**Student:** In a planar multipole the field strength can be the same all along the wall. Why should electron loss be confined to the cusps?

**Lecturer:** Because conservation of momentum along the magnet rows constrains where an electron lands. Let the rows run along $z$ with alternating polarity and spacing $d$, let $x$ run across them, and let $y\ge 0$ be the distance from the wall. Take

$$A_z=\frac{B_0d}{\pi}\sin\frac{\pi x}{d}\,e^{-\pi y/d}.$$

Then $B_x=\partial_yA_z$ and $B_y=-\partial_xA_z$ give $|\mathbf B|=B_0e^{-\pi y/d}$. At $x=0,\pm d,\dots$ the field is normal to the wall: these are the cusps.

Assume static fields, no electric field and no collisions. The momentum magnitude $p$ is then constant, and so is $P_z=p_z-eA_z$, because nothing depends on $z$. An electron from deep in the bulk, where $A_z\to0$, reaches the wall with

$$e|A_z|=|p_{z,\rm wall}-p_{z,\rm bulk}|\le 2p .$$

With $r_L=p/(eB_0)$, this becomes

$$\left|\sin\frac{\pi x}{d}\right|\le s,\qquad s=\frac{2\pi r_L}{d}.$$

**Student:** So the loss width is at most $4r_L$?

**Lecturer:** Not quite. For $s<1$ the permitted strip around each cusp has full width

$$w=\frac{2d}{\pi}\arcsin s=4r_L\left(1+\frac{s^2}{6}+\dots\right).$$

Since $\arcsin s>s$ for $0<s<1$, $4r_L$ is the limit of the bound as $s\to0$ and lies below it at finite $s$. The condition is also necessary, not sufficient: it excludes the wall outside the strip without showing that every point inside is struck.

**Student:** Could dimensional analysis have given you that?

**Lecturer:** Only its form. The lengths available are $r_L$ and $d$, so $w/d=F(r_L/d)$. The conservation law supplies $F$.

**Student:** Then show me numbers. Hydrogen source, 60 eV primaries, 0.1 T at the wall.

**Lecturer:** Without collisions or electric fields, the gas species drops out. I use $p=\sqrt{2mE+E^2/c^2}$, with $E$ the kinetic energy, and an assumed spacing $d=$ 5 cm. Then $r_L=$ 0.261 mm and $s=$ 0.0328. The strip is 1.05 mm wide, which exceeds $4r_L$ by 188 nm and covers 2.09 % of the wall.

Vary one parameter at a time:

| Limit | Width with leading correction | Crossover, $s=1$ |
|---|---|---|
| $d\to\infty$ | $4r_L+\dfrac{8\pi^2r_L^3}{3d^2}$ | $d_c=2\pi r_L=$ 1.64 mm |
| $B_0\to\infty$ | $\dfrac{4p}{eB_0}\left[1+\dfrac{2\pi^2p^2}{3(eB_0d)^2}\right]$ | $B_c=\dfrac{2\pi p}{ed}=$ 3.28 mT |
| $E\to0$ | $\dfrac{4\sqrt{2mE}}{eB_0}\left[1+\dfrac{E}{4mc^2}+\dfrac{4\pi^2mE}{3(eB_0d)^2}\right]$ | $E_c=$ 52.9 keV |

Here $E_c=\sqrt{m^2c^4+p_c^2c^2}-mc^2$, with $p_c=eB_0d/(2\pi)$.

**Student:** And at the opposite ends: small $d$, weak field, high energy?

**Lecturer:** The strips widen until they meet. Put $s=1-\delta$ with $0<\delta\ll1$. Since $\cos(\pi/2-\arcsin s)=s$, expanding the cosine gives $\arcsin s\simeq\pi/2-\sqrt{2\delta}$, so

$$w\simeq d\left(1-\frac{2\sqrt{2\delta}}{\pi}\right).$$

To leading order, $\delta$ is the fractional distance of $p$, $B_0$ or $d$ from its crossover. For $s\ge1$ the inequality holds at every $x$: $w=d$ per cusp, and momentum conservation excludes no part of the wall.

How large must $s$ be for the permitted strips to cover a given fraction of the wall? The plot shows this $s$ against $w/d$, a relation that holds for any spacing, field and energy, with the estimate $w=4r_L$ for comparison. The two agree for narrow strips, but the full bound flattens towards $s=1$, where the strips meet at $w=d$ while the estimate still gives only $w/d=$ 0.637.

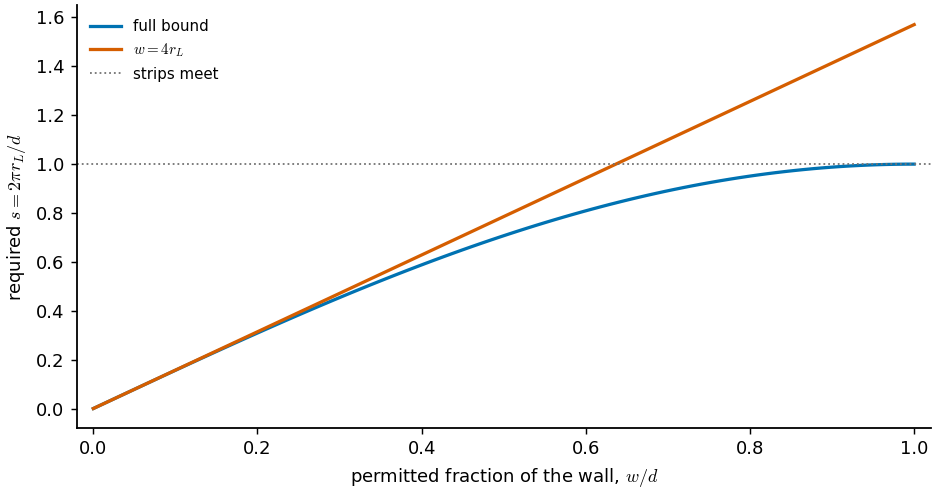

